# Biaxial strain that makes a germanium-like film direct

A semiconductor has a direct gap when its lowest conduction state and its highest valence state lie at the same wave vector. We take a crystal whose valence band peaks at the zone centre $\Gamma$ while its conduction band is lowest at the L points, and we find the in-plane strain at which the conduction valley at $\Gamma$ reaches the level of the L valleys. At each prompt marked **Predict**, write down your answer before you read on.

## 1. Premises and conventions

The axes $x,y,z$ lie along the cube edges. The strain tensor $\boldsymbol\epsilon$ has the components $\epsilon_{ij}=\tfrac12(\partial_i u_j+\partial_j u_i)$, where $\mathbf u$ is the displacement. Strain is positive in extension, and the stress $\sigma_{ij}$ is positive in tension. The trace

$$\theta=\epsilon_{xx}+\epsilon_{yy}+\epsilon_{zz}$$

is the relative change of volume to first order, and we call it the dilation. All energies are electron energies on one scale, whose zero is the top of the valence band of the unstrained crystal.

"Germanium-like film" stands for the model defined by six premises.

- **P1, symmetry.** The unstrained crystal has the cubic symmetry of the diamond structure. An alloy is treated as a uniform average crystal of the same symmetry.
- **P2, conduction band.** There is one valley at $\Gamma$, and there are four equivalent valleys at the L points, where the body diagonals meet the zone boundary. Each is nondegenerate apart from spin. Without strain their edges are $E_\Gamma=E_0$ and $E_L=E_0-\Delta_0$, with an offset $0<\Delta_0<E_0$. Any other conduction minimum lies above these at every strain considered.
- **P3, linear deformation theory.** The edge of each valley shifts by a linear function of the strain components, with constant coefficients.
- **P4, linear elasticity.** Hooke's law holds, and every nonzero strain has a positive elastic energy.
- **P5, film.** The film is laterally unbounded and uniformly strained, with its normal along $z=[001]$. Its support imposes $\epsilon_{xx}=\epsilon_{yy}=\epsilon$ and $\epsilon_{xy}=0$. Its top surface is free of forces.
- **P6, valence band.** The unstrained valence band has its maximum at $\Gamma$, where it consists of four states of angular momentum $3/2$. Strain adds a term to their Hamiltonian that is independent of the wave vector. Other valence bands lie lower and are not coupled to these four states.

The quantity to follow is the offset under strain, $\Delta=E_\Gamma-E_L$. It starts at $\Delta_0$, and the valleys cross when it reaches zero.

## 2. What stability requires of the elastic constants

Hooke's law for a cubic crystal reads

$$\sigma_{xx}=C_{11}\epsilon_{xx}+C_{12}(\epsilon_{yy}+\epsilon_{zz}),\qquad \sigma_{xy}=2C_{44}\epsilon_{xy},\tag{1}$$

and the other components follow by cyclic permutation of $x,y,z$. We abbreviate $r=C_{12}/C_{11}$.

> **Predict.** Can a crystal that obeys P4 have $r\ge 1$? Try a strain that stretches one axis and shortens another by the same amount.

The elastic energy density is $U=\tfrac12\sum_{ij}\sigma_{ij}\epsilon_{ij}$. Insert (1) and collect the normal strains in the vector $\mathbf v=(\epsilon_{xx},\epsilon_{yy},\epsilon_{zz})$:

$$U=\tfrac12\,\mathbf v^{T}\begin{pmatrix}C_{11}&C_{12}&C_{12}\\C_{12}&C_{11}&C_{12}\\C_{12}&C_{12}&C_{11}\end{pmatrix}\mathbf v+2C_{44}(\epsilon_{xy}^2+\epsilon_{yz}^2+\epsilon_{zx}^2).$$

The vector $(1,1,1)$ is an eigenvector of the matrix with eigenvalue $C_{11}+2C_{12}$. Any vector whose components add to zero, such as the $(1,-1,0)$ of the prompt, is an eigenvector with eigenvalue $C_{11}-C_{12}$. By P4 both eigenvalues are positive, and so is $C_{44}$.

It follows that $C_{11}$ is positive, because $3C_{11}=(C_{11}+2C_{12})+2(C_{11}-C_{12})$. Dividing the two eigenvalues by $C_{11}$ gives

$$1-r>0,\qquad 1+2r>0.\tag{2}$$

The answer to the prompt is no. These two inequalities will fix the signs of the strain effects below.

## 3. The full strain tensor of the film

P5 prescribes three of the six strain components. The other three follow from the free surface.

> **Predict.** Which quantity vanishes along the film normal, the strain $\epsilon_{zz}$ or the stress $\sigma_{zz}$? When the film is stretched in its plane, does its volume grow or shrink?

The force per area on a surface with normal $z$ has the components $\sigma_{xz},\sigma_{yz},\sigma_{zz}$. All three vanish at the free surface. The strain is uniform, so by (1) the stress is uniform too, and the three components vanish throughout the film.

The two shear conditions read $2C_{44}\epsilon_{xz}=0$ and $2C_{44}\epsilon_{yz}=0$. Since $C_{44}>0$, both shear strains are zero. With $\epsilon_{xy}=0$ from P5, the strain tensor is diagonal in the cube axes.

The normal condition reads

$$\sigma_{zz}=C_{11}\epsilon_{zz}+2C_{12}\epsilon=0,$$

so that

$$\epsilon_{zz}=-2r\epsilon,\qquad \boldsymbol\epsilon=\mathrm{diag}(\epsilon,\ \epsilon,\ -2r\epsilon).\tag{3}$$

It is the stress that vanishes. For $r>0$ a stretched film becomes thinner, and the factor 2 counts the two in-plane directions that contribute to the thinning. The trace of (3) is

$$\theta=2\epsilon-2r\epsilon=2(1-r)\,\epsilon.\tag{4}$$

By (2) the dilation has the sign of $\epsilon$. The thinning cannot outweigh the gain in area, and in-plane tension increases the volume.

The in-plane stress $\sigma=\sigma_{xx}=\sigma_{yy}$ follows from (1) and (3):

$$\sigma=(C_{11}+C_{12}-2rC_{12})\,\epsilon=(C_{11}+2C_{12})(1-r)\,\epsilon.\tag{5}$$

To check the last form, multiply out and use $rC_{11}=C_{12}$.

## 4. The shift of the Γ valley

By P3 the shift of any one valley edge can be written as

$$\delta E=\sum_{ij}D_{ij}\epsilon_{ij}=\mathrm{tr}(D\boldsymbol\epsilon).\tag{6}$$

The matrix $D$ is the deformation-potential tensor of that valley. We take it to be symmetric, because an antisymmetric part drops out of the sum with the symmetric strain. It then has six independent entries, which symmetry reduces further.

Let $R$ be a rotation that maps the unstrained crystal onto itself and leaves the wave vector of the valley in place. The crystal under the strain $R\boldsymbol\epsilon R^{T}$ is a rotated copy of the crystal under the strain $\boldsymbol\epsilon$. The valley has a single edge energy by P2, and this energy is the same in both copies. Hence $\mathrm{tr}(DR\boldsymbol\epsilon R^{T})=\mathrm{tr}(D\boldsymbol\epsilon)$ for every strain. Moving $R^{T}$ to the front of the trace shows that

$$R^{T}DR=D.\tag{7}$$

> **Predict.** Every rotation leaves the zero wave vector in place. How many independent entries of $D$ survive at $\Gamma$?

Take first the half turn about $z$, which sends $(x,y,z)$ to $(-x,-y,z)$. It reverses the signs of $D_{xz}$ and $D_{yz}$, so (7) forces both to vanish. The half turn about $x$ removes $D_{xy}$ in the same way.

Take next the rotation by one third of a turn about $[111]$, which permutes the three axes cyclically. It requires $D_{xx}=D_{yy}=D_{zz}$. One entry survives, and we call it $a_\Gamma$, the hydrostatic deformation potential of the $\Gamma$ valley. Equation (6) becomes

$$\delta E_\Gamma=a_\Gamma\,\theta.\tag{8}$$

In this convention a negative potential means that the valley moves down when the crystal expands. Two strains with the same dilation shift the $\Gamma$ valley by the same amount, whatever their shapes.

## 5. The shift of the L valleys

The four L valleys lie along the unit vectors $\mathbf n=(s_x,s_y,s_z)/\sqrt3$, with the sign patterns

$$(s_x,s_y,s_z)=(1,1,1),\ (1,-1,-1),\ (-1,1,-1),\ (-1,-1,1).$$

The L points at opposite ends of one diagonal differ by a reciprocal lattice vector and count as one valley.

> **Predict.** The strain (3) treats $z$ differently from $x$ and $y$. Does it split the four L valleys?

Start with the valley along $[111]$. The half turns about the cube axes move it to other valleys, so they place no condition on its tensor. The one-third turn about $[111]$ leaves it in place, and (7) then gives

$$D_{xx}=D_{yy}=D_{zz},\qquad D_{xy}=D_{yz}=D_{zx}.$$

Two constants remain. We name the common diagonal entry $a_L$ and the common off-diagonal entry $\Xi_u/3$. Every entry of the matrix $\mathbf n\mathbf n^{T}$ equals $1/3$ for this valley, so with the unit matrix $\mathbb 1$ the tensor is

$$D=\Xi_d\,\mathbb 1+\Xi_u\,\mathbf n\mathbf n^{T},\qquad a_L=\Xi_d+\tfrac13\Xi_u.\tag{9}$$

The second relation defines $\Xi_d$. The three half turns carry the $[111]$ valley into the other three and carry its tensor along with it. Equation (9) therefore holds for each valley, with its own $\mathbf n$ and the same two constants.

Insert (9) into (6), and use $n_i^2=1/3$ and $n_in_j=s_is_j/3$:

$$\delta E_L=a_L\theta+\tfrac23\Xi_u\,(s_xs_y\epsilon_{xy}+s_ys_z\epsilon_{yz}+s_zs_x\epsilon_{zx}).\tag{10}$$

The first term is common to the four valleys, which identifies $a_L$ as their hydrostatic deformation potential. The second term distinguishes the valleys, and it is built from the shear components. These vanish in the (001) film, so

$$\delta E_L=a_L\,\theta\quad\text{for all four valleys.}\tag{11}$$

There is no splitting. Each body diagonal makes the same angle with the film normal, and each is stretched by the same amount, $\mathbf n^{T}\boldsymbol\epsilon\,\mathbf n=\theta/3$. The constant $\Xi_u$ still contributes to the shift through the term $\Xi_u/3$ in $a_L$.

## 6. The crossing strain

> **Predict.** Suppose that both kinds of valley move down under expansion, and that $\Gamma$ moves faster. Combine (4), (8) and (11). What are the sign and the size of the strain that closes the offset?

Subtracting the two shifts gives

$$\Delta=\Delta_0+(a_\Gamma-a_L)\,\theta.$$

For $a_\Gamma\ne a_L$ the offset vanishes at the dilation

$$\theta_c=\frac{\Delta_0}{a_L-a_\Gamma}.\tag{12}$$

Now use (4) to express the dilation through the in-plane strain:

$$\Delta(\epsilon)=\Delta_0-S\epsilon,\qquad S=2(a_L-a_\Gamma)(1-r).\tag{13}$$

This is a straight line with a single zero, at $\epsilon_c=\Delta_0/S$. Under premises P1 to P5 the $\Gamma$ and L valleys of a (001) film therefore cross at

$$\boxed{\ \epsilon_c=\frac{\Delta_0}{2\,(a_L-a_\Gamma)\,(1-C_{12}/C_{11})}\ }\tag{14}$$

Both $\Delta_0$ and $1-r$ are positive, so $\epsilon_c$ has the sign of $a_L-a_\Gamma$. There are three cases.

- If $a_\Gamma<a_L$, as in the prompt, the crossing needs tension, and $\Gamma$ is the lowest valley for $\epsilon>\epsilon_c$.
- If $a_\Gamma>a_L$, the crossing needs compression.
- If $a_\Gamma=a_L$, the valleys move together and do not cross.

In the first two cases the magnitude of the strain is

$$|\epsilon_c|=\frac{\Delta_0}{2\,|a_\Gamma-a_L|\,(1-C_{12}/C_{11})}.$$

From here on we take $a_\Gamma<a_L$, so that $S$ and $\epsilon_c$ are positive. Adding one constant to both potentials leaves (14) unchanged. The result is thus independent of any shift of the energy zero that is proportional to the dilation.

> **Predict.** What in-plane stress holds the film at the crossing? Does the factor $1-r$ appear in it?

Insert (14) into (5). The factor cancels:

$$\sigma_c=\frac{(C_{11}+2C_{12})\,\Delta_0}{2\,(a_L-a_\Gamma)}.\tag{15}$$

A second route confirms this. Adding the three normal stresses of (1) gives $\sigma_{xx}+\sigma_{yy}+\sigma_{zz}=(C_{11}+2C_{12})\theta$. In the film the left side is $2\sigma$, and setting $\theta=\theta_c$ returns (15).

> **Predict.** Drop P5 and allow any uniform strain. Could shear bring $\Gamma$ below all the L valleys at a dilation smaller than $\theta_c$?

Each product $s_is_j$ in (10) equals $+1$ for two valleys and $-1$ for the other two. The four shear terms therefore add to zero, and at least one of them is zero or negative. At a given dilation the lowest L edge lies at or below its shear-free position, while by (8) the $\Gamma$ edge is unaffected. The answer is no: $\theta_c$ is the least dilation that closes the offset, and the (001) film attains this bound.

## 7. From a valley crossing to a direct gap

For $\epsilon>\epsilon_c$ the conduction minimum is at $\Gamma$. A direct gap needs two more things: the valence maximum must stay at $\Gamma$, and it must stay below the conduction minimum.

By P6 the valence Hamiltonian is a $4\times4$ matrix $H_0(\mathbf k)+H_\epsilon$. The unstrained part vanishes at $\mathbf k=0$ and has negative eigenvalues at every other wave vector. For a strain without shear components we take the strain part in the Bir–Pikus form

$$H_\epsilon=a_v\theta-b\sum_i\left(J_i^2-\tfrac54\right)\epsilon_{ii}.$$

This equation defines the signs of the valence deformation potentials $a_v$ and $b$. The $J_i$ are the dimensionless matrices of angular momentum $3/2$, which obey $J_x^2+J_y^2+J_z^2=15/4$.

> **Predict.** The film strain left the four L valleys degenerate. Does it do the same for the four valence states?

Write each $\epsilon_{ii}$ as $\epsilon$ plus a remainder. The common part $\epsilon$ drops out of the sum, since $\sum_i(J_i^2-5/4)=0$. The remainder is zero for $x$ and $y$, and by (3) it equals $-(1+2r)\epsilon$ for $z$. Hence

$$H_\epsilon=a_v\theta+b\,(1+2r)\,\epsilon\left(J_z^2-\tfrac54\right).$$

The last bracket is $+1$ for $J_z=\pm3/2$ and $-1$ for $J_z=\pm1/2$. For $b\ne0$ the four states therefore split into two pairs. With $b<0$, tension puts the pair $J_z=\pm1/2$ on top. For either sign, the upper pair lies at

$$E_v=a_v\theta+|b|\,(1+2r)\,|\epsilon|,\tag{16}$$

where (2) has been used to take $1+2r$ out of the modulus.

> **Predict.** Can a valence state with $\mathbf k\ne0$ rise above $E_v$?

Let $\psi$ be a normalised eigenvector at such a wave vector. Its energy is $\langle\psi|H_0|\psi\rangle+\langle\psi|H_\epsilon|\psi\rangle$. The expectation value of a Hermitian matrix cannot exceed its largest eigenvalue. The first term is thus negative, and the second is at most $E_v$. The energy is below $E_v$, and the valence maximum stays at $\Gamma$.

For $\epsilon\ge0$, equations (4), (8) and (16) give the gap at $\Gamma$:

$$E_g(\epsilon)=E_\Gamma-E_v=E_0-K\epsilon,\qquad K=2(a_v-a_\Gamma)(1-r)+|b|(1+2r).\tag{17}$$

For $K>0$ this gap closes at $\epsilon_g=E_0/K$. Under P1 to P6 the stretched film then has a positive, direct gap in the range

$$\frac{\Delta_0}{S}<\epsilon<\frac{E_0}{K}.\tag{18}$$

This range exists when $\Delta_0/S<E_0/K$, which is the same as the condition $E_g(\epsilon_c)>0$.

## 8. Adding tin

We extend the model to an alloy $\mathrm{Ge}_{1-f}\mathrm{Sn}_f$ with tin fraction $f$ through three further premises. The elastic constants and deformation potentials are independent of $f$. The unstrained offset falls linearly from the value $\Delta_h$ of the tin-free host. The unstrained lattice constant $\ell$ rises linearly from the host value $\ell_h$. With positive constants $\kappa$ and $\eta$,

$$\Delta_0(f)=\Delta_h-\kappa f,\qquad \ell(f)=\ell_h(1+\eta f).\tag{19}$$

We keep $f<\Delta_h/\kappa$, so that the unstrained alloy is indirect, as P2 requires. The slope $S$ contains no quantity that depends on $f$, and (14) becomes

$$\epsilon_c(f)=\frac{\Delta_h-\kappa f}{S}.\tag{20}$$

Tin reduces the crossing strain in the same proportion as it reduces the offset.

> **Predict.** Let the alloy film take on the in-plane lattice constant of a rigid, unstrained substrate of the tin-free host. Does the resulting strain help or oppose the effect of the tin?

Consider more generally a rigid, unstrained substrate of the same alloy family, with tin fraction $f_s$. The film's in-plane spacing changes from $\ell(f)$ to $\ell(f_s)$, so

$$\epsilon=\frac{\ell(f_s)-\ell(f)}{\ell(f)}=\frac{\eta\,(f_s-f)}{1+\eta f}.\tag{21}$$

For $f_s=0$ this strain is compressive. By (13) it raises the offset and opposes the tin. Tension requires a substrate with more tin than the film. Setting (21) equal to $\epsilon_c$ and solving for $f_s$ gives the substrate composition at the crossing:

$$f_{s,c}=f+\frac{(1+\eta f)\,\epsilon_c}{\eta}.\tag{22}$$

## 9. Numerical illustration: a model GeSn film

Take a (001) film with a tin fraction of 5 %. All parameters in the following table are assumed round values, and every result below belongs to this model alloy.

| Parameter | Assumed value |
|---|---|
| Host offset $\Delta_h$ | 140 meV |
| Offset coefficient $\kappa$ | 1.6 eV |
| Unstrained gap of the alloy at $\Gamma$, $E_0$ | 600 meV |
| $\Gamma$ potential $a_\Gamma$ | −8 eV |
| L potentials $\Xi_d$ and $\Xi_u$ | −7 eV and 15 eV |
| Valence potentials $a_v$ and $b$ | 1 eV and −2.5 eV |
| Elastic constants $C_{11}$ and $C_{12}$ | 125 GPa and 45 GPa |
| Lattice coefficient $\eta$ | 0.15 |

> **Predict.** Work out $\Delta_0$, $a_L$ and $r$, and from them the crossing strain. Is it more or less than half of the crossing strain of the tin-free host?

**Offset.** By (19) the tin lowers the offset by 80 meV, which leaves $\Delta_0$ = 60 meV.

**Potentials.** By (9), $a_L$ = −2 eV, so $a_L-a_\Gamma$ = 6 eV. This difference is positive, and the crossing needs tension. By (12) the required dilation is 1 %.

**Elasticity.** The ratio of the elastic constants is $r$ = 0.360, so by (4) the dilation is 1.28 times the in-plane strain. By (13) each percent of tension lowers the offset by 76.8 meV.

**Crossing.** Equation (14) gives $\epsilon_c$ = 0.781 %. The tin-free host needs 1.82 %. The ratio of the two is 0.429, which is less than one half. At the crossing, (3) gives a normal strain of −0.5625 %, and (15) gives an in-plane stress of 1.075 GPa.

**Gap.** Equation (17) gives $K$ = 15.8 eV. The gap at the crossing is 476 meV, the energy of a photon with a vacuum wavelength of 2602 nm. The model's gap closes at $\epsilon_g$ = 3.79 %, which exceeds $\epsilon_c$, so the direct range (18) exists.

The $\Gamma$ edge falls faster under tension than the L edge, passing below it at $\epsilon_c$ = 0.781 % and meeting the rising valence maximum at $\epsilon_g$ = 3.79 %. The figure plots these three edges, from (8), (11) and (16), against the in-plane strain for the model film with 5 % tin, whose gap is direct between the two marked strains. The kink in $E_v$ at zero strain appears because the pair $J_z=\pm3/2$ lies on top under compression and the pair $J_z=\pm1/2$ under tension.

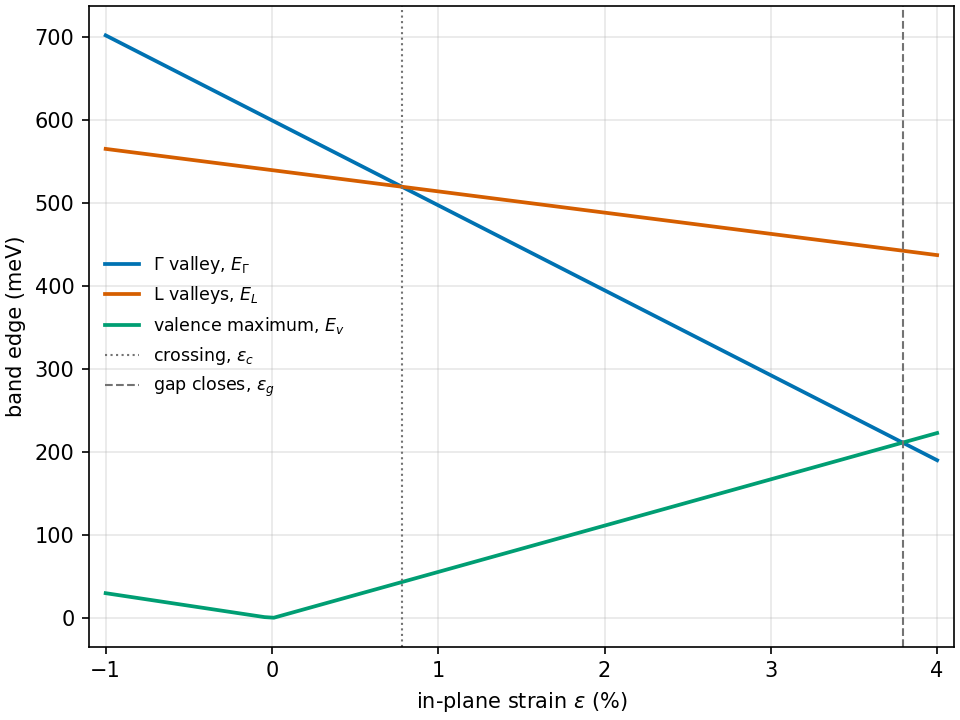

The next table lists the band edges from (8), (11) and (16) in four states of the film. The last state is a chosen tension of 1.2 %, inside the direct range.

| State | $\epsilon$ (%) | $E_\Gamma$ (meV) | $E_L$ (meV) | $E_v$ (meV) | $\Delta$ (meV) | Gap |
|---|---|---|---|---|---|---|
| On the tin-free host | -0.744 | 676.2 | 559.1 | 22.5 | 117.2 | indirect |
| Unstrained | 0 | 600.0 | 540.0 | 0 | 60.0 | indirect |
| At the crossing | 0.781 | 520.0 | 520.0 | 43.6 | 0 | valleys level |
| Beyond the crossing | 1.200 | 477.1 | 509.3 | 67.0 | -32.2 | direct |

On the tin-free host, the compression given by (21) cancels 71 % of the reduction of the offset that the tin provides. By (22), a substrate with a tin fraction of 10.2 % stretches the film to the crossing. The model film with 5 % tin becomes direct once its in-plane tension exceeds **0.781 %**.